Dear colleague,

The vibration-rotation levels of a diatomic molecule have a closed form when its two atoms interact through the Kratzer potential

$$V(r)=-2D\left(\frac{a}{r}-\frac{a^2}{2r^2}\right),\qquad D>0,\quad a>0. \tag{1}$$

The levels are

$$E_{vJ}=-\frac{D\,g^2}{\left[v+\tfrac12+\sqrt{(J+\tfrac12)^2+g^2}\,\right]^2},\qquad g^2=\frac{2\mu D a^2}{\hbar^2}, \tag{2}$$

with $v=0,1,2,\dots$ and $J=0,1,2,\dots$ I derive this formula first and expand it into the constants you fit to a spectrum. I then obtain the same constants from perturbation theory about the minimum, and finish with numbers for a model process-gas molecule.

## Premises and conventions

The relative motion of the two atoms obeys the nonrelativistic Schrödinger equation with reduced mass $\mu=m_1m_2/(m_1+m_2)$. Electronic and spin angular momenta are zero, so $J$ is the quantum number of the orbital rotation. The energy zero is the pair of separated atoms at rest. A bound state has $E<0$, and its radial function $u(r)=r\,\psi_{\rm rad}(r)$ is square-integrable with $u(0)=0$.

I write $w=v+\tfrac12$ and $j=J(J+1)$. The spectroscopic constants are energies here; division by $hc$ turns them into wavenumbers. They are defined by

$$E_{vJ}=V(a)+\omega_e w-\omega_e x_e\,w^2+B_e\,j-\alpha_e\,w j-\mathcal D_e\,j^2+\dots, \tag{3}$$

where each constant stands for the leading term of its coefficient at large $g$, with $v$ and $J$ held fixed. The centrifugal constant is $\mathcal D_e$, to keep it apart from the well depth $D$.

Completing the square in (1) gives

$$V(r)=-D+D\left(1-\frac ar\right)^2. \tag{4}$$

The minimum therefore lies at $r=a$ and has the depth $D$.

## The exact levels

**The radial equation.** Separating off the angular function $Y_{JM}$ leaves

$$-\frac{\hbar^2}{2\mu}u''+\left[\frac{\hbar^2 j}{2\mu r^2}+\frac{Da^2}{r^2}-\frac{2Da}{r}\right]u=Eu .$$

Set $\rho=r/a$ and multiply by $2\mu a^2/\hbar^2$. The repulsive part of the potential joins the centrifugal term:

$$-\frac{d^2u}{d\rho^2}+\left[\frac{j+g^2}{\rho^2}-\frac{2g^2}{\rho}\right]u=g^2\frac{E}{D}\,u. \tag{5}$$

This is a Coulomb problem with a shifted angular momentum. Define $\lambda>0$ and $\kappa>0$ by

$$\lambda(\lambda+1)=j+g^2,\qquad \kappa^2=-g^2\frac ED .$$

Since $j+\tfrac14=(J+\tfrac12)^2$, the positive root is

$$\lambda=-\tfrac12+\sqrt{(J+\tfrac12)^2+g^2}. \tag{6}$$

**Behaviour at the origin.** Near $\rho=0$ the two independent solutions behave as $\rho^{\lambda+1}$ and $\rho^{-\lambda}$. The second diverges because $\lambda>0$, so $u(0)=0$ selects the first. I therefore write

$$u=\rho^{\lambda+1}e^{-\kappa\rho}f(\rho),\qquad f(\rho)=\sum_{k\ge0}c_k\rho^k,\qquad c_0\neq0 .$$

Two differentiations give

$$\frac{u''}{\rho^{\lambda+1}e^{-\kappa\rho}}=f''+2\left(\frac{\lambda+1}{\rho}-\kappa\right)f'+\left[\frac{\lambda(\lambda+1)}{\rho^2}-\frac{2\kappa(\lambda+1)}{\rho}+\kappa^2\right]f .$$

In (5) the terms in $\lambda(\lambda+1)/\rho^2$ and $\kappa^2$ cancel. Multiplication by $\rho$ leaves

$$\rho f''+(2\lambda+2-2\kappa\rho)f'+2\left[g^2-\kappa(\lambda+1)\right]f=0. \tag{7}$$

**The recurrence.** The coefficient of $\rho^k$ in (7) must vanish, so

$$c_{k+1}=\frac{2\left[\kappa(k+\lambda+1)-g^2\right]}{(k+1)(k+2\lambda+2)}\,c_k. \tag{8}$$

**Why the series must stop.** Suppose that no coefficient vanishes. The ratio

$$\frac{k+\lambda+1-g^2/\kappa}{k+2\lambda+2}$$

tends to 1, so it exceeds $\tfrac34$ beyond some $k=K$. From there on the coefficients share one sign and satisfy

$$|c_{k+1}|\ge\frac{3\kappa/2}{k+1}\,|c_k| .$$

Apart from a polynomial, $|f|$ is then at least a positive multiple of $e^{3\kappa\rho/2}$. The factor $e^{-\kappa\rho}$ in $u$ cannot compensate this growth, and $u$ is not square-integrable.

A bound state thus requires the numerator of (8) to vanish at some $k=v$:

$$\kappa\,(v+\lambda+1)=g^2,\qquad v=0,1,2,\dots \tag{9}$$

Conversely, each such $v$ makes $f$ a polynomial of degree $v$. The resulting $u$ vanishes at the origin and decays exponentially, so it is a bound state.

**The energy.** From $E=-D\kappa^2/g^2$ and (9),

$$E=-\frac{Dg^2}{(v+\lambda+1)^2},$$

and (6) turns this into (2).

**The meaning of $v$.** With $z=2\kappa\rho$ and (9), equation (7) becomes

$$z\frac{d^2f}{dz^2}+(2\lambda+2-z)\frac{df}{dz}+vf=0 .$$

This is Laguerre's equation, with the polynomial solution $L_v^{(2\lambda+1)}(z)$. Because $2\lambda+1>-1$, the theorem on zeros of orthogonal polynomials gives it $v$ distinct positive zeros. So $v$ counts the radial nodes and is the vibrational quantum number.

## The spectroscopic constants

Let $y=(J+\tfrac12)^2=j+\tfrac14$. Dividing the numerator and denominator of (2) by $g^2$ gives

$$\frac{E}{D}=-(1+\delta)^{-2},\qquad \delta=\frac wg+\sqrt{1+\frac{y}{g^2}}-1 .$$

For large $g$ at fixed $v$ and $J$, the binomial series gives

$$\delta=\frac wg+\frac{y}{2g^2}-\frac{y^2}{8g^4}+O(g^{-6}) .$$

I insert this into $-(1+\delta)^{-2}=-1+2\delta-3\delta^2+4\delta^3-5\delta^4+\dots$ and collect powers:

- Order $g^{-1}$: the term $2\delta$ gives $2w$.
- Order $g^{-2}$: $2\delta$ gives $y$, and $-3\delta^2$ gives $-3w^2$.
- Order $g^{-3}$: $-3\delta^2$ gives $-3wy$, and $4\delta^3$ gives $4w^3$.
- Order $g^{-4}$: $2\delta$ gives $-\tfrac14y^2$, $-3\delta^2$ gives $-\tfrac34y^2$, $4\delta^3$ gives $6w^2y$, and $-5\delta^4$ gives $-5w^4$.

Together,

$$\frac ED=-1+\frac{2w}{g}+\frac{y-3w^2}{g^2}+\frac{4w^3-3wy}{g^3}+\frac{6w^2y-5w^4-y^2}{g^4}+O(g^{-5}). \tag{10}$$

Now put $y=j+\tfrac14$ and compare with (3). The leading coefficients are

$$\omega_e=\frac{2D}{g},\quad B_e=\frac{D}{g^2},\quad \omega_ex_e=\frac{3D}{g^2},\quad \alpha_e=\frac{3D}{g^3},\quad \mathcal D_e=\frac{D}{g^4}. \tag{11}$$

The quarter in $y$ also produces a constant shift $D/(4g^2)$ and adds $-3D/(4g^3)$ to the coefficient of $w$. The latter is smaller than $\omega_e$ by the factor $3/(8g^2)$ and so does not enter its leading term.

The definition of $g$ turns the first two constants into

$$\omega_e=\hbar\sqrt{\frac{2D}{\mu a^2}},\qquad B_e=\frac{\hbar^2}{2\mu a^2}.$$

The first is the harmonic quantum for the force constant $V''(a)=2D/a^2$, and the second is the rotational constant of a rigid rotor of length $a$.

Eliminating $D$ and $g$ from the others gives

$$\omega_ex_e=3B_e,\qquad \alpha_e=\frac{6B_e^2}{\omega_e},\qquad \mathcal D_e=\frac{4B_e^3}{\omega_e^2}. \tag{12}$$

For your fit this means the following. The pair $\omega_e$, $B_e$ fixes both model parameters, through $g=\omega_e/(2B_e)$ and $D=\omega_e^2/(4B_e)$. The values of $\omega_ex_e$ and $\alpha_e$ then test the shape of the potential.

## The same constants from perturbation theory

Dunham's expansion starts from a general smooth potential with its minimum at $a$. With $\xi=r/a-1$,

$$V=V(a)+A\xi^2\left(1+a_1\xi+a_2\xi^2+\dots\right),\qquad A>0 .$$

Let $B=\hbar^2/(2\mu a^2)$, $A=B\gamma^2$ and $\xi=q/\sqrt\gamma$. The harmonic part of the Hamiltonian is $B\gamma\,(-d^2/dq^2+q^2)$, with levels $2B\gamma\,w$. Hence $\omega_e=2B\gamma$. Expanding the centrifugal energy as $Bj(1-2\xi+3\xi^2-\dots)$, I obtain the perturbation in units of $\omega_e$:

$$\frac{W}{\omega_e}=\frac{a_1q^3}{2\gamma^{1/2}}+\frac{a_2q^4}{2\gamma}+\frac{j}{2\gamma}-\frac{j\,q}{\gamma^{3/2}}+\frac{3j\,q^2}{2\gamma^2}+\dots \tag{13}$$

The omitted terms without $j$ begin with $q^5\gamma^{-3/2}$, and those with $j$ begin with $jq^3\gamma^{-5/2}$.

**Matrix elements.** In the oscillator basis the nonzero elements of $q$ and $q^3$ from state $v$ are

$$\langle v+1|q|v\rangle=\sqrt{\tfrac{v+1}{2}},\qquad \langle v+1|q^3|v\rangle=3\left(\tfrac{v+1}{2}\right)^{3/2},$$

$$\langle v+3|q^3|v\rangle=\sqrt{\tfrac{(v+1)(v+2)(v+3)}{8}},$$

together with their transposes for the downward steps. The diagonal elements are $\langle q^2\rangle=w$ and $\langle q^4\rangle=\tfrac32w^2+\tfrac38$. The second-order sums over $m\ne v$ are

$$\sum_m\frac{|\langle m|q^3|v\rangle|^2}{v-m}=-\tfrac{15}{4}w^2-\tfrac7{16},$$

$$\sum_m\frac{\langle v|q^3|m\rangle\langle m|q|v\rangle}{v-m}=3\left(\tfrac v2\right)^2-3\left(\tfrac{v+1}{2}\right)^2=-\tfrac32w,$$

$$\sum_m\frac{|\langle m|q|v\rangle|^2}{v-m}=\tfrac v2-\tfrac{v+1}{2}=-\tfrac12 .$$

**Anharmonicity.** At order $\gamma^{-1}$ the $j$-independent energy comes from $q^4$ in first order and $q^3$ in second order. Multiplied by $\omega_e=2B\gamma$, it is

$$B\left[a_2\left(\tfrac32w^2+\tfrac38\right)-\tfrac12a_1^2\left(\tfrac{15}{4}w^2+\tfrac7{16}\right)\right].$$

The coefficient of $-w^2$ is

$$\omega_ex_e=\tfrac32B\left(\tfrac54a_1^2-a_2\right). \tag{14}$$

**Vibration-rotation coupling.** The constant $j/(2\gamma)$ shifts every level equally and gives $B_e=B$. At order $\gamma^{-2}$ two contributions are linear in $j$: the $q^2$ term in first order, and the cross term of $q$ with $q^3$ in second order. Their sum, in units of $\omega_e$, is

$$\frac{3jw}{2\gamma^2}+2\cdot\frac{a_1}{2\gamma^{1/2}}\cdot\left(-\frac{j}{\gamma^{3/2}}\right)\left(-\tfrac32w\right)=\frac{3jw}{2\gamma^2}(1+a_1).$$

Multiplying by $\omega_e=2B\gamma$ and comparing with $-\alpha_ewj$ gives

$$\alpha_e=-\frac{3B(1+a_1)}{\gamma}=-\frac{6B_e^2}{\omega_e}(1+a_1). \tag{15}$$

**Centrifugal distortion.** The term in $j^2$ of lowest order is the linear term taken twice. It gives $-\omega_ej^2/(2\gamma^3)=-Bj^2/\gamma^2$, so $\mathcal D_e=B/\gamma^2=4B_e^3/\omega_e^2$.

**Kratzer's case.** Equation (4) reads

$$V=-D+D\,\frac{\xi^2}{(1+\xi)^2}=-D+D\xi^2\left(1-2\xi+3\xi^2-\dots\right).$$

Hence $A=D$, $\gamma=g$, $a_1=-2$ and $a_2=3$. Equation (14) gives $\omega_ex_e=\tfrac32B(5-3)=3B_e$, and (15) gives $\alpha_e=6B_e^2/\omega_e$. The constant part of the anharmonic energy is $B(\tfrac98-\tfrac78)=B/4$, which is the shift $D/(4g^2)$ found from the exact formula. The two routes agree term by term.

## Numbers for a model process-gas molecule

Take a model HBr molecule with the given atomic masses 1.00783 amu for $^{1}$H and 78.9183 amu for $^{79}$Br. I assume a well depth $D$ of 4 eV and a bond length $a$ of 1.4 Å. The results belong to this model and are not measured constants of HBr.

The reduced mass is 0.99512 amu, and the definition in (2) gives $g$ = 61.10. The constants from (11), divided by $hc$, are:

| Constant | Formula | Value in cm⁻¹ |
|---|---|---|
| $\omega_e$ | $2D/g$ | 1056.1 |
| $\omega_ex_e$ | $3D/g^2$ | 25.93 |
| $B_e$ | $D/g^2$ | 8.643 |
| $\alpha_e$ | $3D/g^3$ | 0.4244 |

**Vibrational step.** For $v=0\to1$ at $J=0$, the constants give $\omega_e-2\omega_ex_e$, or 1004.25 cm⁻¹. The exact formula (2) gives 1005.93 cm⁻¹. The next term of (10) accounts for most of the difference. With $y=\tfrac14$, the bracket $4w^3-3wy$ rises by $\tfrac{49}{4}$ between $w=\tfrac12$ and $w=\tfrac32$, which adds $49D/(4g^3)$, or 1.73 cm⁻¹. The sum is 1005.98 cm⁻¹.

The exact step $v\to v+1$ is compared here with the step from $\omega_e$ and $\omega_ex_e$ alone, and with the sum that includes the next term of (10), for $J=0$, $D$ = 4 eV and $a$ = 1.4 Å. The three nearly coincide at small $v$; higher up, the two constants make the step too small, while the next term makes it too large but leaves the smaller error. The curves are drawn through continuous $v$ to guide the eye, and only integer $v$ belong to levels.

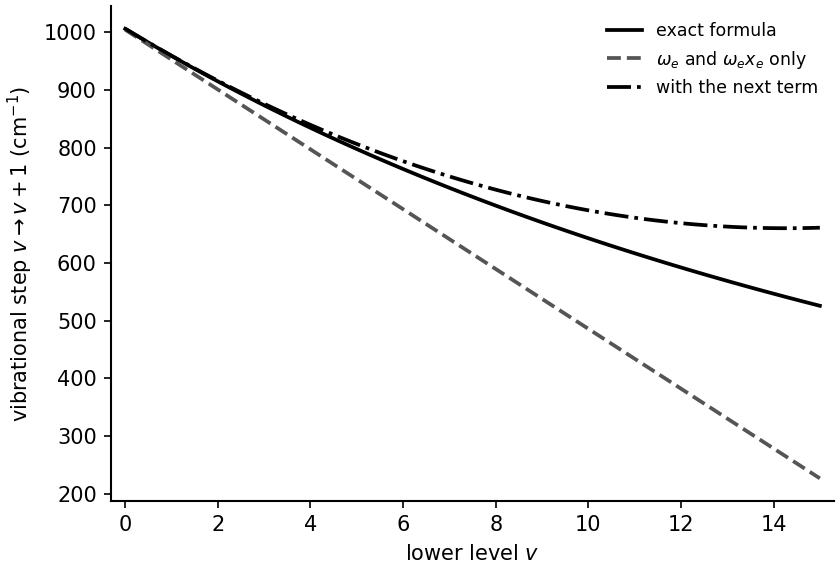

**Rotational step.** For $J=0\to1$ at $v=0$, the constants $B_e$ and $\alpha_e$ give $2B_e-\alpha_e$, or 16.862 cm⁻¹. The exact formula gives 16.857 cm⁻¹.